# Which way does the residual strain in a condensing SiGe stripe move when I change one thing?

**Question.** I am modelling germanium condensation in a long SiGe stripe, 2000 nm wide, on soft boron-doped buried glass at 900 °C. Oxidation thins the film at 0.02 nm/s. At the moment of interest the film is 50 nm thick with a Ge fraction of 0.3, and the buried glass is 200 nm thick. The glass flows, but some compression remains at the centre of the stripe.

What happens to that compression if I change one item and leave the others alone?

1. The stripe is twice as wide.
2. The buried glass is half as thick.
3. The film has condensed to half its thickness, with all its germanium kept.
4. The film is stiffer by a quarter.
5. The furnace is 50 K hotter.

I would like to see the sign and rough size by reasoning before any numbers go in.

---

**Answer.** The compression rises by factors of 4, 2 and 8 in cases 1 to 3. In case 4 the strain falls but the stress stays the same. In case 5 two effects compete, and the activation energies decide the sign.

## The result behind the predictions

Let $y$ run across the stripe from its centre, with free edges at $y=\pm L/2$. The premises are:

- The film is flat, isotropic and elastic, with uniform composition and no plastic flow. Its length is held fixed.
- The glass is Newtonian, sits on a rigid substrate and is sheared uniformly through its thickness $h_g$.
- The oxide growing on top exerts no in-plane force, and the sidewalls do not recede.
- Germanium is conserved at constant atomic density, so $xH$ is constant.

With thinning speed $v=-dH/dt$, conservation gives $dx/dt=xv/H$. If the stress-free lattice expands by $m$ per unit Ge fraction, mismatch builds at the rate $mxv/H$.

Because the length is held, the mismatch along the stripe also pushes sideways through Poisson's ratio $\nu$. With Young's modulus $E$, plane-strain modulus $M=E/(1-\nu^2)$, sideways displacement $u$ and accumulated mismatch $\varepsilon_0$, the transverse stress (tension positive) is

$$\sigma=M\left[\frac{\partial u}{\partial y}-(1+\nu)\varepsilon_0\right].$$

I define the residual compressive strain as $S=-\sigma/M$. It is the fractional widening the film would still make if it were cut loose from the glass with its length held.

The glass drags on the film with a force per area $\eta\dot u/h_g$, where $\eta$ is its viscosity. Force balance on the film is therefore $H\,\partial\sigma/\partial y=\eta\dot u/h_g$. Combined with the stress law, this gives

$$\frac{\partial S}{\partial t}=D\frac{\partial^2 S}{\partial y^2}+g,\qquad D=\frac{MHh_g}{\eta},\qquad g=(1+\nu)\frac{mxv}{H},$$

with $S=0$ at both edges. The slowest strain pattern, $\cos(\pi y/L)$, decays with the time constant

$$\tau=\frac{L^2}{\pi^2D}.$$

When $\tau\ll H/v$, the coefficients $g$ and $D$ hardly change during one relaxation time. Once the starting strain has decayed, $S$ follows the steady solution

$$S(y)=\frac{g}{2D}\left(\frac{L^2}{4}-y^2\right).$$

At the centre this is

$$\boxed{S_c=\frac{(1+\nu)\,m\,x\,v\,\eta\,L^2}{8\,M\,H^2\,h_g}}$$

## Predictions by reasoning

In the steady state the film widens as fast as its mismatch demands, so $\dot u=gy$. The central compression is what it takes to push the film outward against the drag of the glass.

**1. Twice the width: up, by a factor of 4.** The edges must move twice as fast, which doubles the drag at each relative position. That drag is then added up over twice the distance.

**2. Half the glass thickness: up, by a factor of 2.** The same film speed is taken up across half the gap, so the shear rate and the drag double.

**3. Half the film thickness, same germanium: up, by a factor of 8.** The Ge fraction doubles while $H$ halves, so the mismatch rate $mxv/H$ is four times as large, and so is the drag. Half the cross-section carries that force, which gives another factor of 2. Reading $1/H^2$ from the formula with $x$ held fixed would give 4 and miss the enrichment.

**4. Film stiffer by a quarter: strain down to 4/5, stress unchanged.** Enrichment sets the speed of the film, and the speed sets the drag. Neither contains $M$ in the steady state. The same stress in a stiffer film means less strain. Here $\nu$ is kept fixed.

**5. Hotter furnace: the sign depends on two activation energies.** Faster oxidation raises the mismatch rate, while softer glass lowers the drag. The strain follows the product $v\eta$. Take $v\propto e^{-E_v/k_BT}$ and $\eta\propto e^{E_\eta/k_BT}$. On going from $T$ to $T'$,

$$\frac{S_c'}{S_c}=\exp\left[\frac{E_\eta-E_v}{k_B}\left(\frac1{T'}-\frac1T\right)\right].$$

For $T'>T$ the strain falls if $E_\eta>E_v$, and rises if $E_\eta<E_v$.

## Predictions by calculation

For the model I assume:

- glass viscosity $\eta$ = 10¹¹ Pa s at the starting temperature
- mismatch coefficient $m$ = 0.04
- plane-strain modulus $M$ = 1.5 × 10¹¹ Pa
- Poisson's ratio $\nu$ = 0.25
- activation energies $E_v$ = 2 eV and $E_\eta$ = 4 eV

First, the condition on the time scales. The relaxation time is $\tau$ = 27.0 s, while the enrichment time $H/v$ is 2500 s. Their ratio $\tau v/H$ is 0.0108. Since $\tau v/H\propto L^2\eta v/(MH^2h_g)$, it grows fourfold in cases 1 and 3, to 0.0432, and that is its largest value among the five changes. The steady result therefore applies to all of them.

The starting strain is

$$S_c=\frac{(1+\nu)mxv\eta L^2}{8MH^2h_g},$$

which evaluates to 2.00 × 10⁻⁴. Putting each changed value into the same formula gives:

| Case | $S_c$ | Ratio to start | Compressive stress $MS_c$ (MPa) |
|---|---:|---:|---:|
| Starting stripe | 2.00 × 10⁻⁴ | 1 | 30 |
| 1. Twice the width | 8.00 × 10⁻⁴ | 4 | 120 |
| 2. Half the glass thickness | 4.00 × 10⁻⁴ | 2 | 60 |
| 3. Half the film thickness, same Ge | 0.00160 | 8 | 240 |
| 4. Film stiffer by a quarter | 1.60 × 10⁻⁴ | 4/5 | 30 |
| 5. Furnace hotter by 50 K | 8.91 × 10⁻⁵ | 0.445 | 13.4 |

In case 5 the thinning speed is multiplied by 2.25 and the viscosity by 0.198. Their product is below 1, so softening wins and the strain falls, as predicted for $E_\eta>E_v$. That sign belongs to the assumed activation energies.

Case 3, the halving of the film thickness with all germanium kept, is plotted as the steady central strain relative to the starting stripe, next to the result with $x$ held at 0.3; the width is 2000 nm, the buried glass is 200 nm thick, and the thinning speed, temperature and material parameters keep their starting values. From 50 nm down to 25 nm, the strain rises by a factor of 8 when the germanium is kept, but only by 4 at fixed $x$. The gap between the curves is the contribution of enrichment.

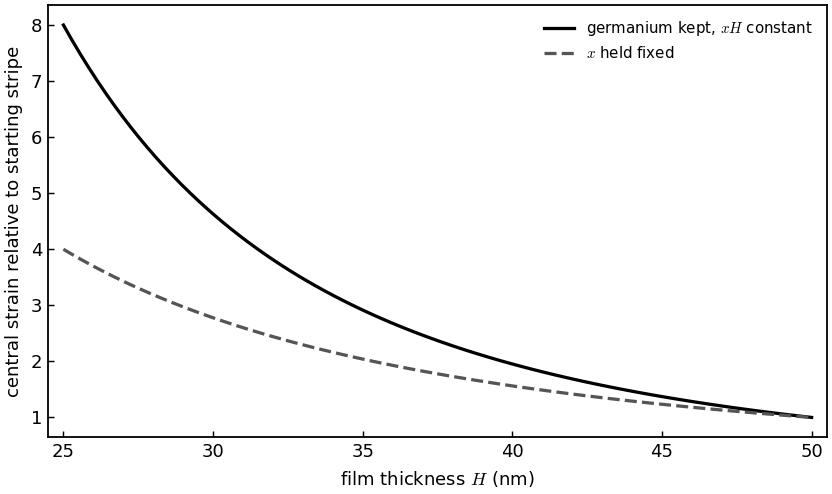

Cases 1 and 3 can also be set against each other. With $xH$ and $v$ fixed, $S_c\propto L^2/H^3$. To keep the central strain constant when the film is half as thick, the stripe must be narrower by a factor of $\sqrt8$, which means a width of 707 nm instead of 2000 nm.